# Recess added by grain growth in a confined copper pad

A copper pad of thickness $h$ sits in a rigid dielectric cavity, with its top face level with the dielectric. When its grains grow, grain boundary area disappears, and the extra volume held in those boundaries disappears with it. The problems below convert this lost volume into a drop $d$ of the copper surface.

**Conventions and premises**

- $L$ is the mean intercept: the total length of straight test lines inside the copper, divided by the number of grain boundaries they cross, averaged over all line directions. The pad's outer faces are not counted. Growth takes $L$ from $L_0$ to $L_1>L_0$.
- $v_b$ is the excess volume per unit boundary area, a length. It has the same value before and after growth.
- The number of atoms in the pad is constant, and no voids form.
- The $z$ axis points up. The floor is fixed, the top is free of traction, and the side walls prevent lateral displacement without exerting shear traction.
- Strains are small, tensile stress is positive, and $d>0$ means that the surface sinks. The states before and after growth are compared at the same temperature, and the pad starts free of stress.

## Problem 1: Boundary area from the mean intercept

(a) Show that the boundary area per unit volume is $S_V=2/L$.
(b) Check this on a stack of cubes with edge $a$.

### Solution

(a) Take parallel test lines with $n$ lines per unit area perpendicular to them. In a volume $V$ their total length is $nV$. A boundary patch of area $dA$, whose normal makes an angle $\theta$ with the lines, is crossed $n\,dA\,|\cos\theta|$ times. Averaging over all line directions gives

$$\langle|\cos\theta|\rangle=\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\frac12 .$$

The average number of crossings is therefore $nS_VV/2$. Dividing by the line length $nV$ gives $S_V/2$ crossings per unit length. By definition this is $1/L$, so

$$S_V=\frac{2}{L}.$$

The average was taken over the lines, so this step holds for any arrangement of boundaries.

(b) Each cube has six faces of area $a^2$, and each face is shared by two cubes. Hence $S_V=3a^2/a^3=3/a$. A line with unit direction $(u_x,u_y,u_z)$ makes $(|u_x|+|u_y|+|u_z|)/a$ crossings per unit length. The average is $3/(2a)$, which means $L=2a/3$ and $2/L=3/a$, in agreement with the direct count. Inserting the cube edge in place of $L$ would give $2/a$, too small by a factor $2/3$.

## Problem 2: Volume removed by growth

(a) Find the fraction of the pad's volume that stress-free growth removes.
(b) Find the corresponding linear strain when the boundary normals are distributed isotropically and the excess volume is an opening along the normal.

### Solution

(a) Let $V_c$ be the volume the same atoms would fill as perfect crystal. Then

$$V=V_c+v_bS_VV\quad\Rightarrow\quad V=\frac{V_c}{1-2v_b/L}.$$

Since $V_c$ is unchanged, the removed fraction is

$$1-\frac{V_1}{V_0}=1-\frac{1-2v_b/L_0}{1-2v_b/L_1}=\frac{2v_b\left(1/L_0-1/L_1\right)}{1-2v_b/L_1}.$$

To first order in $v_b$ this is

$$q=2v_b\left(\frac1{L_0}-\frac1{L_1}\right).$$

The full fraction exceeds $q$ by the relative amount $(2v_b/L_1)/(1-2v_b/L_1)$, which Problem 6 evaluates.

(b) A boundary with unit normal $\mathbf n$ that opens by $v_b$ contributes $v_bn_in_j$ to the mean strain, per unit area and per unit volume. For isotropic normals the off-diagonal averages vanish by symmetry, and

$$\langle n_z^2\rangle=\int_0^{\pi/2}\cos^2\theta\,\sin\theta\,d\theta=\frac13 .$$

The same value holds for $x$ and $y$. Growth thus produces a stress-free strain of $-q/3$ along each axis. The three strains add up to $-q$, as part (a) requires.

## Problem 3: The elastic pad

Treat the copper as a homogeneous, isotropic elastic medium with Young's modulus $E$ and Poisson's ratio $\nu$. Find the lateral stress and the sinking if no plastic flow occurs.

### Solution

The total strain is the sum of the elastic strain and the growth strain $-q/3$. The walls impose zero total lateral strain, so the elastic lateral strain is

$$e_x=e_y=+\frac q3 .$$

The top is free, so $\sigma_z=0$. Symmetry gives $\sigma_x=\sigma_y=\sigma_0$. Hooke's law then reads

$$e_x=\frac{1-\nu}{E}\,\sigma_0,\qquad e_z=-\frac{2\nu}{E}\,\sigma_0 .$$

The first relation gives a tensile stress,

$$\sigma_0=\frac{E}{1-\nu}\,\frac q3 ,$$

and the second gives $e_z=-\dfrac{2\nu}{1-\nu}\dfrac q3$. The total vertical strain is

$$\varepsilon_z=-\frac q3-\frac{2\nu}{1-\nu}\,\frac q3=-\frac q3\,\frac{1+\nu}{1-\nu}.$$

With $d=-h\varepsilon_z$,

$$d_{\rm el}=hq\,\frac{1+\nu}{3(1-\nu)} .$$

The uniform strain satisfies equilibrium and has no shear component, so it also meets the condition at the walls.

For later use, insert the bulk modulus $\kappa=E/[3(1-2\nu)]$ and the shear modulus $G=E/[2(1+\nu)]$. The result becomes

$$d_{\rm el}=f\,hq,\qquad f=\frac{1+\nu}{3(1-\nu)}=\frac{\kappa}{\kappa+\tfrac43G},\qquad \sigma_0=2Gfq .$$

## Problem 4: Relaxation of the lateral stress

Plastic flow now lowers the lateral stress from $\sigma_0$ to a value $\sigma$, equal along $x$ and $y$. The flow conserves volume and leaves the pad laterally uniform. Find $d$ as a function of $\sigma$, and its value after full relaxation.

### Solution

The plastic strains add up to zero. The total strains therefore add up to the elastic volume strain minus $q$. Since the total lateral strains vanish,

$$\varepsilon_z=(e_x+e_y+e_z)-q .$$

Hooke's law for the volume gives $3\kappa(e_x+e_y+e_z)=\sigma_x+\sigma_y+\sigma_z=2\sigma$. Hence

$$d=h\left(q-\frac{2\sigma}{3\kappa}\right).$$

Two values of $\sigma$ mark the ends of the range:

- For $\sigma=\sigma_0$, inserting $\sigma_0$ and $\kappa$ gives
$$q-\frac{2(1-2\nu)}{3(1-\nu)}\,q=\frac{1+\nu}{3(1-\nu)}\,q ,$$
which is the elastic result of Problem 3.
- For $\sigma=0$, the sinking is $d_{\rm rel}=hq$. All the lost volume now appears as lost height.

Because $d$ is linear in $\sigma$, a partly relaxed pad with $0<\sigma<\sigma_0$ lies between these two values. Relaxation deepens the recess: the lateral tension had been holding the copper at a larger volume.

## Problem 5: The elastic factor for copper

Find bounds on $f$ for an aggregate of randomly oriented, perfectly bonded copper grains. The compiled room-temperature constants listed by D. N. Blaschke are $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa.

### Solution

Equal strain $e$ along the three cube axes produces the stress $(C_{11}+2C_{12})e$ along each of them. This response is the same for every grain orientation, so the aggregate has

$$\kappa=\frac{C_{11}+2C_{12}}{3},$$

which is 137 GPa.

Volume-conserving strains form a five-dimensional space. A cubic crystal responds to two of these strains with shear modulus $C'=(C_{11}-C_{12})/2$, and to the other three with $C_{44}$. Averaging over all orientations preserves the trace of the response on this space and makes the response isotropic. Averaging stiffnesses (Voigt) and compliances (Reuss) gives

$$G_V=\frac{2C'+3C_{44}}{5},\qquad \frac1{G_R}=\frac15\left(\frac2{C'}+\frac3{C_{44}}\right).$$

By Hill's theorem the shear modulus of the aggregate satisfies $G_R\le G\le G_V$. Poisson's ratio follows from $\nu=(3\kappa-2G)/[2(3\kappa+G)]$.

| Bound | $G$ (GPa) | $\nu$ | $f$ |
|---|---|---|---|
| Voigt | 54.8 | 0.323 | 0.652 |
| Reuss | 40.1 | 0.366 | 0.719 |

Since $f=1/[1+4G/(3\kappa)]$ falls as $G$ rises, the two values of $f$ enclose that of the aggregate.

## Problem 6: A pad growing from fine to coarse grains

A copper pad 1000 nm thick is planarised level with the dielectric. Its grains then grow from 50 nm to 500 nm, both read as mean intercepts. The excess volume per boundary area is an assumed model parameter, $v_b$ = 0.05 nm. Use the elastic constants of Problem 5.

(a) Find the added recess for elastic and for fully relaxed copper.
(b) How much recess remains if the grains reach 200 nm before planarisation?
(c) What temperature rise lifts the surface back to its starting level?

### Solution

(a) The removed volume fraction is

$$q=2v_b\left(\frac1{L_0}-\frac1{L_1}\right),$$

which equals 0.180 percent. The full fraction of Problem 2 exceeds this by a relative 0.020 percent, so the first-order form is used here. The results of the model are:

| State of the copper | Lateral stress (MPa) | Added recess $d$ (nm) |
|---|---|---|
| Elastic, Voigt bound | 129 | 1.17 |
| Elastic, Reuss bound | 104 | 1.29 |
| Fully relaxed | 0 | 1.80 |

The elastic recess of the aggregate lies between the first two rows. A partly relaxed pad lies between its elastic value and the last row.

The values scale with the assumed $v_b$. The ratio $d_{\rm rel}/v_b=2h(1/L_0-1/L_1)$ is 36 and does not depend on it. Another value of $v_b$ can therefore be inserted directly.

(b) Growth before planarisation lowers a surface that is afterwards polished level. What counts is the growth from the intermediate intercept $L_p$ to $L_1$. Let the final thickness again be $h$, and let the copper either stay elastic throughout or be fully relaxed both at planarisation and at the end. In both cases the recess is multiplied by

$$r=\frac{1/L_p-1/L_1}{1/L_0-1/L_1},$$

which is 0.167. The relaxed recess becomes 0.300 nm. The factor $r$ contains neither $v_b$ nor the elastic constants.

The remaining recess falls steeply at first and then ever more slowly as the intercept $L_p$ reached before planarisation increases. The curves show it for fully relaxed copper and for the two elastic bounds, with $h$ = 1000 nm, $L_1$ = 500 nm and the assumed $v_b$ = 0.05 nm held fixed.

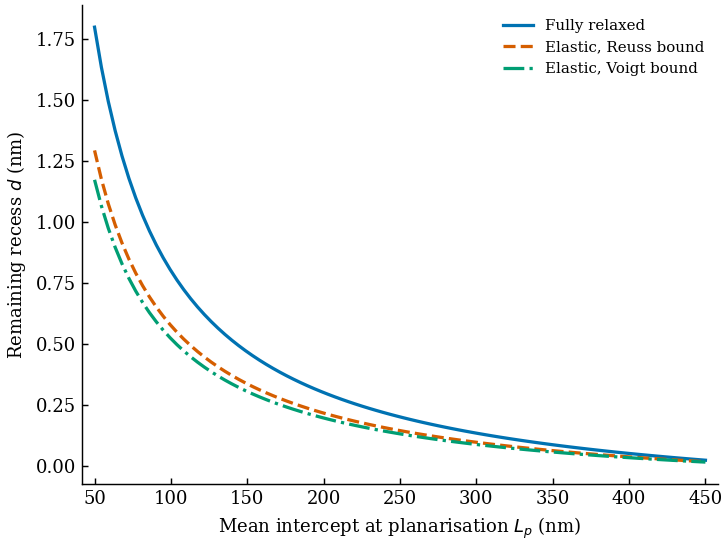

(c) Heat the pad by $\Delta T$ with its grain structure fixed, its response elastic and its cavity rigid and free of thermal expansion. The free strain $\alpha\Delta T$ takes the place of $-q/3$ in Problem 3, so the surface rises by $3fh\alpha\Delta T$. Equating this rise to each recess gives

$$\Delta T_{\rm el}=\frac{q}{3\alpha},\qquad \Delta T_{\rm rel}=\frac{q}{3\alpha f}.$$

The factor $f$ cancels in the elastic case, because the walls amplify shrinkage and thermal expansion equally. The compiled expansion coefficient at 293 K, listed by Kaye and Laby Online (NPL), is $\alpha$ = 16.5 ppm/K. With $\alpha$ and the elastic constants held at their stated values, $\Delta T_{\rm el}$ is 36.4 K. After full relaxation the required rise lies between 50.6 K (Reuss) and 55.8 K (Voigt).